Dear colleague,

Your garnet rib couples TE to TM light at a rate κ while the two modes run at propagation constants that differ by Δβ. The mismatch caps the converted power at κ²/(κ² + (Δβ/2)²). I show below that an isolator with full forward transmission and zero backward transmission needs a conversion of one half, and that this is reachable if and only if

  |Δβ| ≤ 2κ.

I also show which output optics this limit presupposes, because with Δβ ≠ 0 the two modes are not in phase at half conversion.

PREMISES AND CONVENTIONS

Fields vary in time as exp(−iωt), light travels forward along +z, and λ = 2πc/ω is the vacuum wavelength. A star means complex conjugation, a dagger means conjugate transpose.

(i) The guide is uniform along z, lossless and has relative permeability 1. Without magnetisation its relative permittivity is a real scalar ε(x,y). A magnetisation M along z adds a tensor Δε whose nonzero entries are Δε_xy = ig and Δε_yx = −ig, where g(x,y) is real and odd in M.

(ii) The unmagnetised guide has one forward TE mode, labelled 1, and one forward TM mode, labelled 2. The field in the magnetised guide is a superposition of these two. The labels name the two modes of the rib and do not require purely horizontal or vertical fields.

(iii) The isolator is a chain. From left to right it has a polariser that passes mode 1, the magnetised guide of length L, a lossless reciprocal section acting on the two modes, and a second polariser. The joints do not reflect. Reversing M changes nothing but the sign of g.

FROM MAXWELL'S EQUATIONS TO TWO AMPLITUDES

The field in the magnetised guide obeys

  ∇×E = iωμ₀H,  ∇×H = −iωε₀(ε + Δε)E.

Let E_n = e_n(x,y) exp(iβ_n z) and H_n = h_n(x,y) exp(iβ_n z) be mode n of the unmagnetised guide, which obeys the same equations with Δε = 0. The product rule for the divergence gives

  ∇·(E×H_n*) = iωμ₀ H·H_n* − iωε₀ε E·E_n*,
  ∇·(E_n*×H) = −iωμ₀ H·H_n* + iωε₀ E_n*·(ε + Δε)E.

In the sum the magnetic terms cancel, and so do the terms with ε:

  ∇·(E×H_n* + E_n*×H) = iωε₀ E_n*·Δε·E.  (1)

Integrate (1) over the cross-section. The transverse part of the divergence becomes a boundary term at large distance, which vanishes for guided fields. What remains is

  d/dz ∫ ẑ·(E×H_n* + E_n*×H) dA = iωε₀ ∫ E_n*·Δε·E dA.  (2)

First put Δε = 0 and let E be mode m. The left side of (2) is then i(β_m − β_n) times the overlap integral of the two modes, and the right side is zero. Modes with different β are therefore orthogonal; if β₁ = β₂, choose the pair orthogonal. Give each mode the power P₀, so that

  ∫ ẑ·(e_m×h_n* + e_n*×h_m) dA = 4P₀ if m = n, and 0 otherwise.

Now restore Δε and write E = A₁(z)e₁ + A₂(z)e₂, with H built from h₁ and h₂ in the same way. By orthogonality the power carried is P₀(|A₁|² + |A₂|²). Inserted in (2), the superposition gives

  dA_n/dz = iβ_n A_n + i Σ_m K_nm A_m,
  K_nm = (ωε₀/4P₀) ∫ e_n*·Δε·e_m dA.

The transverse mode fields can be taken real. Indeed, complex conjugation of the fields (time reversal) followed by the reflection z → −z turns a mode of a real ε(x,y) into a mode with the same β and conjugated transverse fields. Since Δε has no z entries, the transverse fields alone enter K_nm. The diagonal elements contain ig(e_x e_y − e_y e_x) and vanish. The others are K₁₂ = iκ and K₂₁ = −iκ, with the real number

  κ = (ωε₀/4P₀) ∫ g (e₁ₓ e₂ᵧ − e₁ᵧ e₂ₓ) dA.  (3)

Choose the sign of e₂ so that κ > 0 for your magnetisation. Reversing M with the mode fields held fixed then replaces κ by −κ.

Equation (3) can be tied to bulk Faraday rotation. Take two paraxial fields with the same profile f, polarised along x and y, in a medium of index n and uniform g. Their magnetic fields are h = nε₀c ẑ×e, hence 4P₀ = 2nε₀c ∫f² dA, and (3) becomes

  κ = ωg/(2nc) = πg/(nλ).

The circular waves (1, −i) and (1, i) are eigenvectors of Δε with eigenvalues g and −g, so their indices are √(n² + g) and √(n² − g). Half the difference of their wave numbers is ωg/(2nc) to first order in g, the same κ.

SOLVING FOR THE CONVERTED POWER

Define

  Δβ = β₁ − β₂,  δ = Δβ/2,  s = √(κ² + δ²).

Take out the mean phase by writing A₁ = a exp[i(β₁+β₂)z/2] and A₂ = b exp[i(β₁+β₂)z/2]. Then

  da/dz = iδa − κb,
  db/dz = κa − iδb.  (4)

With the column ψ = (a, b), this reads dψ/dz = iHψ, where H has the rows (δ, iκ) and (−iκ, −δ). Squaring H gives s² times the unit matrix: each diagonal entry is δ² + κ², and the off-diagonal entries cancel. It follows that

  ψ(z) = [cos(sz) + (i/s) H sin(sz)] ψ(0).  (5)

To verify this, differentiate the bracket. The result is −s sin(sz) + iH cos(sz), which equals iH times the bracket because H² = s². At z = 0 the bracket is the unit matrix.

The first polariser supplies ψ(0) = (1, 0), so at the end of the guide

  a = cos(sL) + i(δ/s) sin(sL),
  b = (κ/s) sin(sL).  (6)

The converted fraction of the power is

  P(L) = b² = [κ²/(κ² + (Δβ/2)²)] sin²( L √(κ² + (Δβ/2)²) ).  (7)

The sum |a|² + b² is 1, as a lossless guide requires. For Δβ = 0 the amplitudes are cos(κL) and sin(κL), both real. If modes 1 and 2 are polarised along x and y with the same profile, this is linear light turned through the angle κL, so κ is the rotation per unit length. Half conversion is first reached at

  L₄₅ = π/(4κ),

where the angle κL is 45 degrees.

WHY AN ISOLATOR NEEDS HALF CONVERSION

Let t_f be the forward amplitude transmission of the whole chain and t_b the backward one. The second polariser and the section before it together project the state ψ on some unit row q†, so t_f = q†ψ. Since the lossless section is free, q can be any unit vector.

For t_b use the Lorentz reciprocity theorem for gyrotropic media. It holds for linear, time-independent media whose permittivity tensor turns into its transpose when M is reversed, and Δε has this property. The theorem states that the backward transmission at magnetisation M equals the forward transmission at −M. Reversing M replaces κ by −κ. In (6) this leaves s and a unchanged and reverses b. Hence

  t_f = q†ψ₊ with ψ₊ = (a, b),
  t_b = q†ψ₋ with ψ₋ = (a, −b).

An ideal isolator has |t_f| = 1 and t_b = 0. All three vectors have unit length, so |t_f| = 1 forces q to equal ψ₊ up to a phase. The second condition then demands

  ψ₊†ψ₋ = |a|² − b² = 1 − 2P = 0.  (8)

So P = 1/2 is necessary. It is also sufficient, since with P = 1/2 the choice q = ψ₊ meets both conditions. A conversion above one half spoils (8) just as one below does. If the peak of (7) lies above one half, the length has to be chosen so that P(L) is one half.

THE LIMIT

As L grows from zero to π/(2s), P(L) rises continuously from 0 to its peak

  P_max = κ²/(κ² + (Δβ/2)²).

The value 1/2 is therefore reached at some length if and only if P_max ≥ 1/2. Multiplying out gives 2κ² ≥ κ² + (Δβ/2)², that is (Δβ/2)² ≤ κ², and so

  |Δβ| ≤ 2κ.  (9)

Two equivalent forms are useful at the bench. With modal indices n₁ and n₂ defined by β = 2πn/λ, (9) becomes

  |n₁ − n₂| ≤ κλ/π.  (10)

With the beat length L_B = 2π/|Δβ|, it becomes L_B ≥ π/κ = 4L₄₅. The two modes must take at least four matched 45-degree lengths to slip by one full cycle.

κL, the guide length in units of 1/κ, is varied in the plot of the converted fraction (7), with Δβ held at 0, κ, 2κ or 4κ on each curve. The peaks fall as the mismatch grows: the curve for Δβ = 2κ just touches one half, and the one for Δβ = 4κ stays below it at every length.

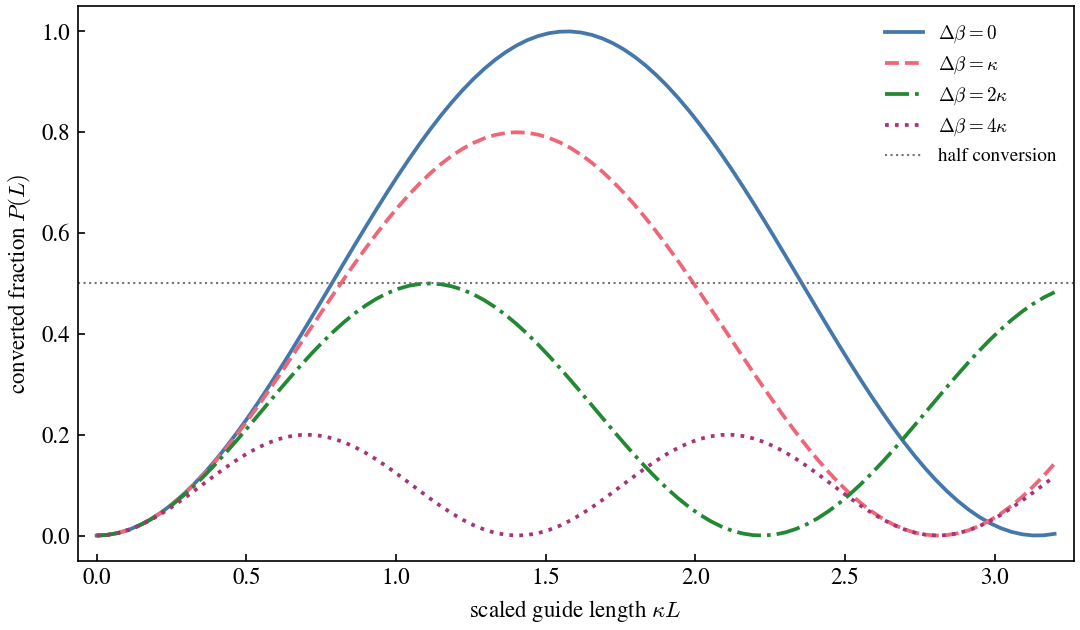

THE LENGTH TO CUT

When (9) holds, setting P = 1/2 in (7) gives the shortest suitable length

  L_h = (1/s) arcsin( s/(√2 κ) ).  (11)

Put x = sL_h, so that s = √2 κ sin x and L_h = x/(√2 κ sin x). As |Δβ| goes from 0 to 2κ, x runs from π/4 to π/2. The derivative of x/sin x is (sin x − x cos x)/sin²x, which is positive in this range because tan x > x. The length thus increases with the mismatch, from L₄₅ at Δβ = 0 to π/(2√2 κ) = √2 L₄₅ at the limit.

THE PHASE TO CORRECT

At L_h we have sin(sL_h) = s/(√2 κ). By (6), b = 1/√2 and the imaginary part of a is δ/(√2 κ). The modulus of a is also 1/√2, and its real part cos(sL_h) is not negative. Therefore

  a = exp(iα)/√2,  sin α = Δβ/(2κ),  −π/2 ≤ α ≤ π/2.  (12)

The two modes leave with equal power and a relative phase α. I call their equal, in-phase superposition the diagonal state; for modes polarised along x and y with the same profile it is linear light at 45 degrees. The guide delivers this state if Δβ = 0. At |Δβ| = 2κ the phase is a quarter cycle.

A reciprocal section that multiplies mode 1 by exp(−iα) relative to mode 2 repairs this. With a second polariser that passes the diagonal state, the full row is q† = (exp(−iα), 1)/√2. Forward light gives (1 + 1)/2 = 1, and backward light gives (1 − 1)/2 = 0. This is the output optics that (9) presupposes.

If you omit the phase section and keep L = L_h, the row is (1, 1)/√2, and

  |t_f|² = |exp(iα) + 1|²/4 = cos²(α/2),
  |t_b|² = |exp(iα) − 1|²/4 = sin²(α/2).  (13)

At the limit |Δβ| = 2κ both are 1/2, and this uncorrected device does not isolate at all. Condition (9) alone thus does not make the chain isolate without the phase section.

BEYOND THE LIMIT

Suppose |Δβ| > 2κ and you still insist on t_b = 0. The row q† must then be orthogonal to ψ₋ = (a, −b). Up to a phase the unit row that does this is (b, a), since ba − ab = 0. The forward amplitude is ba + ab = 2ab, so

  |t_f|² = 4P(1 − P).

This increases with P as long as P < 1/2. The best length is therefore the one that gives P = P_max, and the transmission there is

  |t_f|² = 4κ²δ²/(κ² + δ²)².  (14)

For |Δβ| = 4κ, for instance, P_max = 1/5 and the forward transmission is 16/25. Past the limit you can still block the backward light, and you pay with forward loss.

A LENGTH ERROR

Let the phase section and polariser be set for L_h, and let the guide come out at L_h + ℓ, with ℓ of either sign. Propagate ψ₊ and ψ₋ over the extra length with (5), and project on q† = ψ₊†, all vectors taken at L_h.

Forward, ψ₊†Hψ₊ does not change along the guide, because H commutes with the propagator in (5). At z = 0 it equals δ. Hence

  t_f = cos(sℓ) + i(δ/s) sin(sℓ),
  |t_f|² = 1 − (κ²/s²) sin²(sℓ).  (15)

Backward, the cosine term drops out because ψ₊†ψ₋ = 0. The sine term contains H₋, which is H with κ replaced by −κ:

  ψ₊†H₋ψ₋ = δ(|a|² + b²) + iκb(a + a*) = δ + iκ cos α,

where the last step uses (12). Because δ = κ sin α, the squared modulus is κ²(sin²α + cos²α) = κ². So

  |t_b|² = (κ²/s²) sin²(sℓ) ≤ κ²ℓ².  (16)

The leakage equals the power that a guide of length |ℓ| would convert. The bound κ²ℓ² does not contain Δβ, so within the limit a birefringent guide with its phase corrected has the same guaranteed length tolerance as a matched one.

A GARNET RIB AT 1550 nm

Take a model rib of bismuth-substituted iron garnet. I assume a coupling κ = 20 cm⁻¹ and a modal index difference n₁ − n₂ = 5 × 10⁻⁴. The results below belong to this model.

The mismatch is Δβ = 2π(n₁ − n₂)/λ = 20.3 cm⁻¹, against the limit 2κ = 40 cm⁻¹. In terms of index, (10) allows a difference of up to 9.87 × 10⁻⁴. The rib satisfies the condition, and its peak conversion is P_max = 0.796.

Equation (11) gives the length L_h = 408 µm, compared with L₄₅ = 393 µm for a matched guide. The light leaves with equal power in both modes and, by (12), a relative phase α = 30.4 degrees.

Without a phase section, (13) gives a forward transmission of 0.931 and a backward transmission of 0.0689. Their ratio is an isolation of 11.3 dB. With the phase section set to −α, the model transmits all the forward light and none of the backward light.

Finally, assume that the guide is cut 5000 nm too long while the phase section stays as set. Equation (16) gives a backward leakage of 1.00 × 10⁻⁴, and with the forward transmission from (15) the isolation is 40.0 dB. For this rib, correcting the phase and then missing the length by that amount gives more isolation than the exact length without phase correction.